# Why do two Lorentz boosts leave a rotation, and how does it halve the 2p splitting of hydrogen?

I am trying to connect three statements. The first is that the Lorentz algebra splits into two angular momentum algebras, so that its representations carry two spins $(a,b)$. The second is that two boosts in different directions combine into a boost times a rotation. The third is that the spin-orbit energy of hydrogen, computed from the magnetic field in the electron's rest frame, has to be multiplied by a "Thomas half".

How do I get from the algebra to the finite rotation angle, and from there to the precession rate, sign included? Can the same results be reached without starting from spinors, so that I can see which premises each argument needs? And why does an *added* precession show up as a *factor*?

## Answer

Route 1 below builds the spinor representations, multiplies two $2\times2$ matrices to get the finite angle, and takes the rate as a limit. Route 2 transports a four-vector, gets the rate first, integrates it to the finite angle, and recovers the spinor matrices from light rays. The hydrogen splitting then follows from the rate.

### Conventions and the result

Spacetime is flat, with metric $(+,-,-,-)$. Transformations are active, proper and orthochronous. Rotations are right-handed, and in a product the right-hand factor acts first. A velocity $\mathbf v=c\tanh\eta\,\mathbf n$ has rapidity $\eta$ and unit direction $\mathbf n$. Put

$$\gamma=\cosh\eta,\qquad \mathbf u=\gamma\mathbf v/c=\sinh\eta\,\mathbf n,\qquad U=(\gamma,\mathbf u),$$

so that $U\cdot U=1$. The pure boost $\Lambda(\mathbf u)$ that takes $U_0=(1,\mathbf 0)$ to $U$ acts as

$$x^0\to\gamma x^0+\mathbf u\cdot\mathbf x,\qquad \mathbf x\to\mathbf x+x^0\,\mathbf u+\frac{(\mathbf u\cdot\mathbf x)\,\mathbf u}{\gamma+1}.\tag{1}$$

Let $\Lambda_1$ and $\Lambda_2$ be pure boosts with rapidities $\eta_1,\eta_2>0$ along $\mathbf n_1,\mathbf n_2$, which enclose an angle $0<\theta<\pi$. Define unit vectors $\mathbf n_\perp$ and $\mathbf m$ by

$$\mathbf n_1=\cos\theta\,\mathbf n_2+\sin\theta\,\mathbf n_\perp,\qquad \mathbf n_1\times\mathbf n_2=\sin\theta\,\mathbf m,$$

so that $\mathbf m=\mathbf n_\perp\times\mathbf n_2$. If $\mathbf u$ is the spatial part of $\Lambda_2\Lambda_1U_0$, then $\Lambda(\mathbf u)^{-1}\Lambda_2\Lambda_1$ leaves $U_0$ fixed and is therefore a rotation $R$:

$$\Lambda_2\Lambda_1=\Lambda(\mathbf u)\,R.\tag{2}$$

The first claim is that $R$ turns about $+\mathbf m$ through the Wigner angle $W$, where

$$\tan\frac W2=\frac{\sin\theta}{\coth(\eta_1/2)\coth(\eta_2/2)+\cos\theta}.\tag{3}$$

For a moving particle, let $\mathbf s$ be the spin in the rest frame that is reached from the laboratory by the pure boost $\Lambda(\mathbf u)$. The second claim is that, with no torque in the rest frame, $d\mathbf s/dt=\boldsymbol\omega_T\times\mathbf s$, with the Thomas rate

$$\boldsymbol\omega_T=\frac{\gamma^2}{\gamma+1}\,\frac{\mathbf a\times\mathbf v}{c^2}.\tag{4}$$

Here $t$ is laboratory time and $\mathbf a=d\mathbf v/dt$.

### Route 1: the algebra and its spinors

**Splitting the algebra.** Write a rotation as $\exp(-i\phi\,\mathbf n\cdot\mathbf J)$ and a boost as $\exp(-i\eta\,\mathbf n\cdot\mathbf K)$, with dimensionless generators. Expanding a rotation and the boost (1) to first order gives $4\times4$ matrices whose nonzero entries are $(J_k)_{ij}=-i\epsilon_{kij}$ and $(K_k)_{0k}=(K_k)_{k0}=i$. Their commutators are

$$[J_i,J_j]=i\epsilon_{ijk}J_k,\qquad [J_i,K_j]=i\epsilon_{ijk}K_k,\qquad [K_i,K_j]=-i\epsilon_{ijk}J_k.$$

The last relation shows that boosts do not close among themselves. Now form

$$\mathbf N^\pm=\tfrac12(\mathbf J\pm i\mathbf K).$$

In $[N_i^\pm,N_j^\pm]$ the $JJ$ and $KK$ terms add, and so do the two mixed terms. In $[N_i^+,N_j^-]$ both pairs cancel. Hence

$$[N_i^\pm,N_j^\pm]=i\epsilon_{ijk}N_k^\pm,\qquad [N_i^+,N_j^-]=0.$$

These are two commuting angular momentum algebras. A finite-dimensional irreducible complex representation is thus the tensor product of a spin $a$ for $\mathbf N^+$ and a spin $b$ for $\mathbf N^-$. It is written $(a,b)$ and has dimension $(2a+1)(2b+1)$. Inverting the definition,

$$\mathbf J=\mathbf N^++\mathbf N^-,\qquad \mathbf K=-i(\mathbf N^+-\mathbf N^-).$$

By the addition of angular momenta, $(a,b)$ contains the spins $|a-b|,\dots,a+b$. A rotation through $2\pi$ acts as $(-1)^{2(a+b)}$, so for half-integer $a+b$ the representation belongs to the double cover $SL(2,\mathbb C)$. The $4\times4$ generators give $(\mathbf N^\pm)^2=3/4$, which identifies the four-vector as $(\tfrac12,\tfrac12)$.

**Weyl spinors.** Setting one of $\mathbf N^\pm$ equal to $\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices, and the other to zero gives the two Weyl representations:

| Representation | $\mathbf J$ | $\mathbf K$ | Rotation | Boost |
|---|---|---|---|---|
| $(\tfrac12,0)$ | $\boldsymbol\sigma/2$ | $-i\boldsymbol\sigma/2$ | $e^{-i\phi\,\mathbf n\cdot\boldsymbol\sigma/2}$ | $e^{-\eta\,\mathbf n\cdot\boldsymbol\sigma/2}$ |
| $(0,\tfrac12)$ | $\boldsymbol\sigma/2$ | $+i\boldsymbol\sigma/2$ | $e^{-i\phi\,\mathbf n\cdot\boldsymbol\sigma/2}$ | $e^{+\eta\,\mathbf n\cdot\boldsymbol\sigma/2}$ |

All these matrices have determinant one. Rotations are unitary, while boosts are Hermitian and positive. Work in $(0,\tfrac12)$, and use throughout

$$(\mathbf p\cdot\boldsymbol\sigma)(\mathbf q\cdot\boldsymbol\sigma)=\mathbf p\cdot\mathbf q+i(\mathbf p\times\mathbf q)\cdot\boldsymbol\sigma.\tag{5}$$

To connect with spacetime, form the Hermitian matrix $X=x^0+\mathbf x\cdot\boldsymbol\sigma$, whose determinant is $x\cdot x$. For $\det A=1$ the map $X\to AXA^\dagger$ preserves Hermiticity and the determinant. It is therefore a Lorentz transformation, and products of matrices go to products of transformations.

Split $X$ into the part that commutes with $\mathbf n\cdot\boldsymbol\sigma$ and the transverse part, which anticommutes with it. The boost matrix multiplies the first part by $\cosh\eta+\sinh\eta\,\mathbf n\cdot\boldsymbol\sigma$ and leaves the second unchanged, which is (1). The rotation matrix leaves the first part unchanged and sends $\mathbf x_\perp$ to $\cos\phi\,\mathbf x_\perp+\sin\phi\,\mathbf n\times\mathbf x_\perp$, which is a right-handed rotation.

**Multiplying two boosts.** With $C_i=\cosh(\eta_i/2)$ and $S_i=\sinh(\eta_i/2)$, the two boosts are $A_i=C_i+S_i\,\mathbf n_i\cdot\boldsymbol\sigma$. Since $\mathbf n_2\times\mathbf n_1=-\sin\theta\,\mathbf m$, rule (5) gives

$$A_2A_1=P-iQ\,\mathbf m\cdot\boldsymbol\sigma+\mathbf w\cdot\boldsymbol\sigma,$$

$$P=C_1C_2+S_1S_2\cos\theta,\qquad Q=S_1S_2\sin\theta,\qquad \mathbf w=C_2S_1\mathbf n_1+C_1S_2\mathbf n_2.$$

The term in $Q$ is anti-Hermitian, so the product is not a pure boost. To remove it, multiply on the right by the inverse of a rotation through a trial angle $W$ about $\mathbf m$. Because $\mathbf w\cdot\mathbf m=0$,

$$\begin{aligned}A_2A_1\,e^{iW\mathbf m\cdot\boldsymbol\sigma/2}={}&P\cos\tfrac W2+Q\sin\tfrac W2+\left(\cos\tfrac W2\,\mathbf w+\sin\tfrac W2\,\mathbf m\times\mathbf w\right)\cdot\boldsymbol\sigma\\&+i\left(P\sin\tfrac W2-Q\cos\tfrac W2\right)\mathbf m\cdot\boldsymbol\sigma.\end{aligned}$$

This is Hermitian when $\tan(W/2)=Q/P$. Both $Q$ and $P$ are positive, the latter because $C_i>S_i$, so there is a solution with $0<W<\pi$. For that solution the matrix has positive trace and unit determinant. Its eigenvalues are then positive, and it is a pure boost.

We have thus written $A_2A_1$ as a positive matrix times a unitary one. The polar decomposition of an invertible matrix is unique, so this is the factorisation (2). Dividing $Q$ and $P$ by $S_1S_2$ gives

$$\tan\frac W2=\frac{S_1S_2\sin\theta}{C_1C_2+S_1S_2\cos\theta}=\frac{\sin\theta}{\coth(\eta_1/2)\coth(\eta_2/2)+\cos\theta},$$

which is (3). Passing to $(\tfrac12,0)$ reverses the signs of both $S_i$ and leaves $P$ and $Q$ unchanged. The two Weyl spinors therefore undergo the same rotation.

The Wigner angle peaks when the boosts enclose an obtuse angle, and the peak rises and moves toward antiparallel boosts as the speeds grow. The curves show $W$ from (3) against $\theta$, for the speeds 0.6$c$ and 0.8$c$ and for three pairs of equal speeds closer to $c$. All four vanish for collinear boosts and stay below the line $W=\theta$, which (3) approaches at fixed $\theta<\pi$ as both speeds tend to $c$.

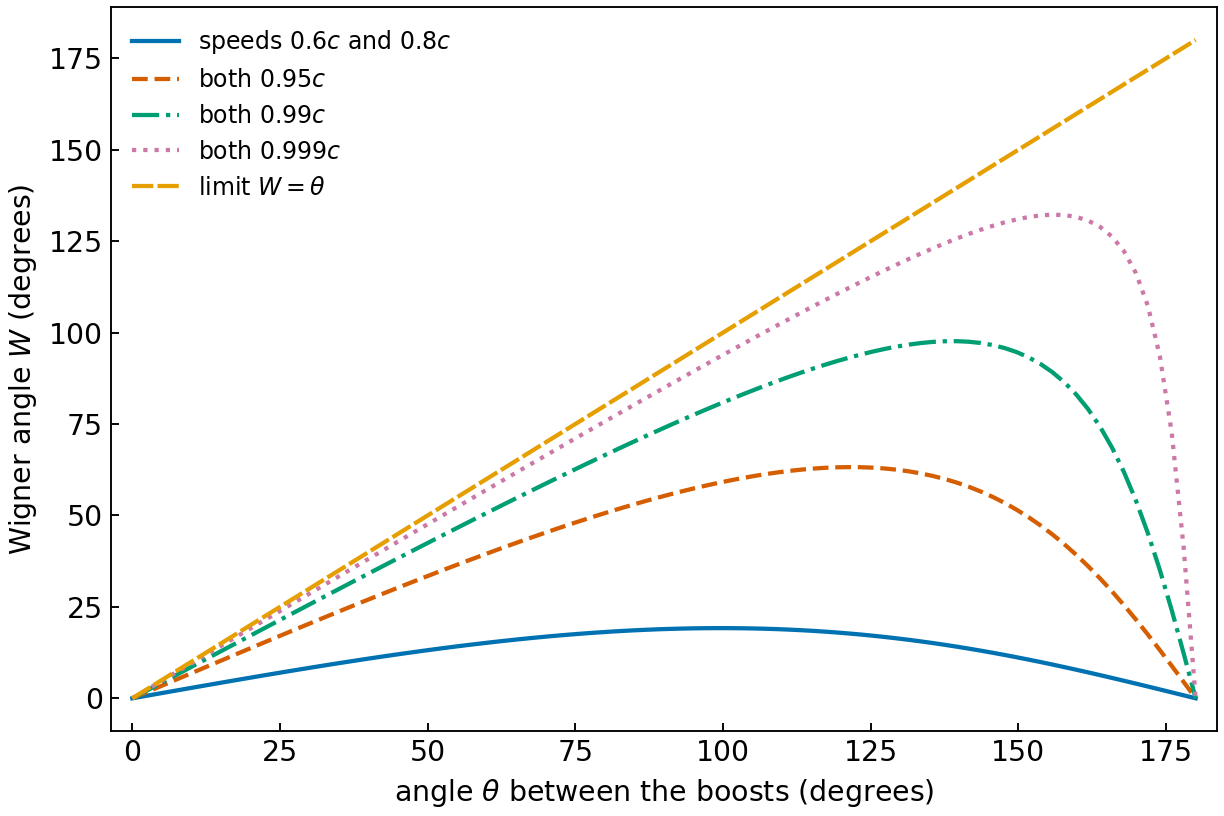

**The rate as a limit.** Let a particle carry axes in which its spin is fixed. At time $t$ its frame is $\Lambda(\mathbf u)\,O(t)$, where the rotation $O(t)$ gives the orientation of these axes. Take "no torque" to mean that during $dt$ the frame changes by a boost $\Lambda'$ that is pure as seen in that frame. The new frame is

$$\Lambda(\mathbf u)\,O\,\Lambda'=\Lambda(\mathbf u)\,\Lambda_1\,O,\qquad \Lambda_1=O\Lambda'O^{-1},$$

and $\Lambda_1$ is again a pure boost. The infinitesimal boost stands on the right, so it plays the part of boost 1, and $\Lambda(\mathbf u)$ plays the part of boost 2. This order fixes the sign of the precession. By (2) the new frame is $\Lambda(\mathbf u+d\mathbf u)\,R\,O$, so the axes have turned by $R$.

To first order in $\eta_1$, with $\eta_2=\eta$, equation (3) reads

$$W=\eta_1\sin\theta\,\tanh(\eta/2).$$

Boost 2 leaves transverse components unchanged, so the part of $d\mathbf u$ transverse to $\mathbf n_2$ is $\eta_1\sin\theta\,\mathbf n_\perp$. Hence $d\mathbf u\times\mathbf n_2=\eta_1\sin\theta\,\mathbf m$. Also $\tanh(\eta/2)\,\mathbf n_2=\mathbf u/(\gamma+1)$. Together these give

$$W\,\mathbf m=\frac{d\mathbf u\times\mathbf u}{\gamma+1}=\frac{\gamma^2}{\gamma+1}\,\frac{d\mathbf v\times\mathbf v}{c^2}.$$

In the last step the part of $d\mathbf u$ proportional to $d\gamma$ drops out, being parallel to $\mathbf v$. Division by $dt$ gives (4).

### Route 2: transport of a four-vector

This route starts again from (1) and the definition (2), and uses nothing from Route 1.

**The transport law.** Describe the spin by the four-vector $\Sigma=\Lambda(\mathbf u)(0,\mathbf s)$, which obeys $\Sigma\cdot U=0$. From (1),

$$\Sigma^0=\mathbf u\cdot\mathbf s,\qquad \boldsymbol\Sigma=\mathbf s+\frac{\Sigma^0\,\mathbf u}{\gamma+1}.\tag{6}$$

Take "no torque" to mean that, in the inertial frame in which the particle is momentarily at rest, the spatial part of $\Sigma$ is momentarily constant. Then $d\Sigma$ points along the time axis of that frame, so $d\Sigma=\lambda U$. Differentiating $\Sigma\cdot U=0$ fixes $\lambda$:

$$d\Sigma=\lambda U,\qquad \lambda=-\Sigma\cdot dU.\tag{7}$$

This is Fermi-Walker transport. It is Lorentz covariant, and it does not depend on how the path of $U$ is parametrised.

**The rate.** From $\gamma^2=1+\mathbf u^2$ we have $\mathbf u\cdot d\mathbf u=\gamma\,d\gamma$. Inserting (6) into $\lambda$,

$$\lambda=\boldsymbol\Sigma\cdot d\mathbf u-\Sigma^0d\gamma=\mathbf s\cdot d\mathbf u-\frac{(\mathbf u\cdot\mathbf s)\,d\gamma}{\gamma+1}.$$

Now differentiate $\mathbf s=\boldsymbol\Sigma-\Sigma^0\mathbf u/(\gamma+1)$, using $d\boldsymbol\Sigma=\lambda\mathbf u$ and $d\Sigma^0=\lambda\gamma$:

$$d\mathbf s=\frac{\mathbf u}{\gamma+1}\left[\lambda+\frac{(\mathbf u\cdot\mathbf s)\,d\gamma}{\gamma+1}\right]-\frac{(\mathbf u\cdot\mathbf s)\,d\mathbf u}{\gamma+1}.$$

The square bracket equals $\mathbf s\cdot d\mathbf u$. What remains is a double cross product,

$$d\mathbf s=\frac{\mathbf u\,(\mathbf s\cdot d\mathbf u)-d\mathbf u\,(\mathbf u\cdot\mathbf s)}{\gamma+1}=\frac{d\mathbf u\times\mathbf u}{\gamma+1}\times\mathbf s.\tag{8}$$

So $\mathbf s$ keeps its length and rotates. With $d\mathbf u\times\mathbf u=\gamma^2\,d\mathbf v\times\mathbf v/c^2$, its angular velocity is (4).

**A path that realises the two boosts.** Keep $\Lambda_2$ fixed and let the rapidity $\xi$ of the first boost grow from $0$ to $\eta_1$:

$$U(\xi)=\Lambda_2\,\Lambda(\sinh\xi\,\mathbf n_1)\,U_0,\qquad \Sigma(\xi)=\Lambda_2\,\Lambda(\sinh\xi\,\mathbf n_1)\,(0,\mathbf s_0).$$

Before $\Lambda_2$ acts, the second vector has time component $(\mathbf n_1\cdot\mathbf s_0)\sinh\xi$ and spatial part $\mathbf s_0+(\cosh\xi-1)(\mathbf n_1\cdot\mathbf s_0)\,\mathbf n_1$. Its derivative is $\mathbf n_1\cdot\mathbf s_0$ times $(\cosh\xi,\sinh\xi\,\mathbf n_1)$. Applying the constant matrix $\Lambda_2$ gives $d\Sigma/d\xi=(\mathbf n_1\cdot\mathbf s_0)\,U$. Since also $\Sigma\cdot U=0$, the pair obeys (7).

At $\xi=0$ the transformation is the pure boost $\Lambda_2$, so $\mathbf s=\mathbf s_0$. At $\xi=\eta_1$, definition (2) gives $\mathbf s=R\,\mathbf s_0$. This holds for every $\mathbf s_0$, so $R$ is the rotation accumulated from (8) along the path.

**Integrating the rate.** By (1) the path is

$$\begin{aligned}\gamma&=\cosh\eta_2\cosh\xi+\sinh\eta_2\sinh\xi\cos\theta,\\ \mathbf u&=(\sinh\eta_2\cosh\xi+\cosh\eta_2\sinh\xi\cos\theta)\,\mathbf n_2+\sinh\xi\sin\theta\,\mathbf n_\perp.\end{aligned}$$

In the cross product the terms in $\cosh\eta_2$ cancel, and $\cosh^2\xi-\sinh^2\xi=1$ leaves a constant:

$$\frac{d\mathbf u}{d\xi}\times\mathbf u=\sinh\eta_2\sin\theta\;\mathbf m.$$

All the infinitesimal rotations share the axis $\mathbf m$, so their angles add:

$$W=\int_0^{\eta_1}\frac{\sinh\eta_2\sin\theta\;d\xi}{1+\cosh\eta_2\cosh\xi+\sinh\eta_2\sinh\xi\cos\theta}.\tag{9}$$

Put $\tau=\tanh(\xi/2)$, $\tau_2=\tanh(\eta_2/2)$ and $y=\tau\tau_2$. The half-angle formulas turn the denominator into $2(1+2y\cos\theta+y^2)$ and the numerator into $4\sin\theta\,dy$, each divided by $(1-\tau^2)(1-\tau_2^2)$. With the upper limit $p=\tanh(\eta_1/2)\tanh(\eta_2/2)$, which is less than one,

$$W=2\int_0^p\frac{\sin\theta\;dy}{1+2y\cos\theta+y^2}=2\arctan\frac{p\sin\theta}{1+p\cos\theta}.$$

Dividing the numerator and denominator of the last fraction by $p$ gives (3).

**The Weyl matrices from light rays.** Label the direction of a future-pointing null vector $k$ by a point $\zeta$ of the complex plane, with infinity included:

$$\zeta=\frac{k^1+ik^2}{k^0+k^3},\qquad k\propto\left(1+|\zeta|^2,\;2\,\mathrm{Re}\,\zeta,\;2\,\mathrm{Im}\,\zeta,\;1-|\zeta|^2\right).$$

A boost along axis 3 multiplies $k^0+k^3$ by $e^\eta$, and a rotation about axis 3 multiplies $k^1+ik^2$ by $e^{i\phi}$. A rotation about axis 2 sends $k^1$ to $k^1\cos\phi+k^3\sin\phi$ and $k^3$ to $k^3\cos\phi-k^1\sin\phi$. The three maps are

$$\zeta\to e^{-\eta}\zeta,\qquad \zeta\to e^{i\phi}\zeta,\qquad \zeta\to\frac{\sin(\phi/2)+\zeta\cos(\phi/2)}{\cos(\phi/2)-\zeta\sin(\phi/2)}.$$

Write $\zeta=\psi_2/\psi_1$. The maps then become linear on the column $(\psi_1,\psi_2)$, and unit determinant fixes their matrices up to sign as $e^{\eta\sigma_3/2}$, $e^{-i\phi\sigma_3/2}$ and $e^{-i\phi\sigma_2/2}$. The two rotations generate all rotations through Euler angles. Conjugating the first matrix by a rotation that takes axis 3 to $\mathbf n$ gives the boost $A=e^{+\eta\,\mathbf n\cdot\boldsymbol\sigma/2}$.

The column $\sigma_2\psi^*$ transforms with $\sigma_2A^*\sigma_2$. Because $\sigma_2\boldsymbol\sigma^*\sigma_2=-\boldsymbol\sigma$, this matrix is $e^{-\eta\,\mathbf n\cdot\boldsymbol\sigma/2}$, while the rotation matrices are unchanged. Both Weyl representations are recovered.

### Two consequences

For boosts with speeds 0.6$c$ and 0.8$c$ at $\theta$ = 60°, formula (3) gives $W$ = 15.18°. Numerical quadrature of (9) gives 15.18°.

For uniform circular motion with orbital angular velocity $\boldsymbol\omega$, we have $\mathbf a\times\mathbf v=-v^2\boldsymbol\omega$. Since $\gamma^2v^2/c^2=\gamma^2-1$, equation (4) becomes $\boldsymbol\omega_T=-(\gamma-1)\,\boldsymbol\omega$. The spin turns against the orbital motion, by $2\pi(\gamma-1)$ per revolution.

### The Thomas half in hydrogen 2p

Take a model atom in which an electron of charge $-e$ and mass $m_e$ moves around a fixed point charge, with potential energy $V=-e^2/(4\pi\varepsilon_0r)$. Its magnetic moment is $\boldsymbol\mu=-ge\,\mathbf s/(2m_e)$, with an assumed $g$ = 2. Keep terms through order $1/c^2$.

To this order the electron's rest frame contains the magnetic field $\mathbf B'=-\mathbf v\times\mathbf E/c^2$, where $\mathbf E$ is the Coulomb field. The torque $\boldsymbol\mu\times\mathbf B'$ makes the spin precess with angular velocity $\boldsymbol\Omega_B=ge\mathbf B'/(2m_e)$. The same Coulomb field accelerates the electron, $m_e\mathbf a=-e\mathbf E$, and so

$$\boldsymbol\Omega_B=-\frac g2\,\frac{\mathbf a\times\mathbf v}{c^2},\qquad \boldsymbol\omega_T=+\frac12\,\frac{\mathbf a\times\mathbf v}{c^2}.$$

Infinitesimal rotations add, so the spin precesses with the sum of the two. Both are multiples of the same vector, which is why the added term acts as a factor. The sum is $(g-1)/g$ times the magnetic part, and for $g=2$ that is one half.

Use $m_e\mathbf a=-(V'/r)\,\mathbf r$ and $\mathbf L=m_e\mathbf r\times\mathbf v$. The Hamiltonian that generates $d\mathbf s/dt=\boldsymbol\Omega\times\mathbf s$ is $\boldsymbol\Omega\cdot\mathbf s$, so

$$H_{\rm so}=\frac{g-1}{2m_e^2c^2}\,\frac{V'}{r}\,\mathbf L\cdot\mathbf s=\frac{g-1}{2m_e^2c^2}\,\frac{e^2}{4\pi\varepsilon_0r^3}\,\mathbf L\cdot\mathbf s.$$

With $\rho=r/a_0$ and $a_0$ the Bohr radius, the 2p radial probability is $\rho^4e^{-\rho}d\rho/24$. It gives $\langle r^{-3}\rangle=1/(24a_0^3)$. For orbital angular momentum 1 and spin $\tfrac12$, the operator $\mathbf L\cdot\mathbf s$ equals $\hbar^2/2$ for $j=\tfrac32$ and $-\hbar^2$ for $j=\tfrac12$. Spin-independent central terms shift both levels equally in first order and cancel in the difference.

In terms of the fine-structure constant, $e^2/(4\pi\varepsilon_0)=\alpha\hbar c$ and $a_0=\hbar/(m_ec\alpha)$. First-order perturbation theory then gives

$$E(2p_{3/2})-E(2p_{1/2})=\frac{g-1}{2}\cdot\frac1{24}\cdot\frac32\,\alpha^4m_ec^2=(g-1)\,\frac{\alpha^4m_ec^2}{32}.$$

The model's values are:

| Contribution | Splitting (meV) | Splitting$/h$ (GHz) |
|---|---|---|
| Magnetic torque | 0.09057 | 21.90 |
| Thomas precession | −0.04528 | −10.95 |
| Sum | 0.04528 | 10.95 |

### What each route assumes

**Both routes** assume flat spacetime, the boost (1), and speeds below $c$. For the rate, both need a differentiable velocity, and both refer the spin to the rest frame reached by a pure boost from the laboratory. Neither uses the nature of the accelerating force, the mass, or the magnetic moment. Under these premises (3) holds for all finite rapidities and (4) for all speeds below $c$.

**Route 1** assumes the commutation relations and, for the labels $(a,b)$, finite-dimensional irreducible complex representations. It uses the map $X\to AXA^\dagger$ and the uniqueness of the polar decomposition. Its derivation of (3) is an identity in $SL(2,\mathbb C)$, so it needs no trajectory and holds in every $(a,b)$. A physical premise enters at the rate: successive frames of a torque-free particle differ by boosts that are pure in the particle's own frame.

**Route 2** assumes that the spin is a four-vector orthogonal to $U$ and obeys the transport law (7). It needs no commutators and no representation theory. Its physical premise enters at the start, and the finite angle follows because the path of $\mathbf u$ lies in a plane, so that the rotations commute. It yields the Weyl matrices up to sign and does not classify the other representations. The path $\Sigma(\xi)$ shows that a boost which is pure in the particle's frame satisfies (7), so the two definitions of "no torque" agree.

**The hydrogen result** further assumes a fixed point nucleus, an acceleration due to its electric field alone, the stated value of $g$, terms through order $1/c^2$, and first-order perturbation theory in the nonrelativistic 2p states.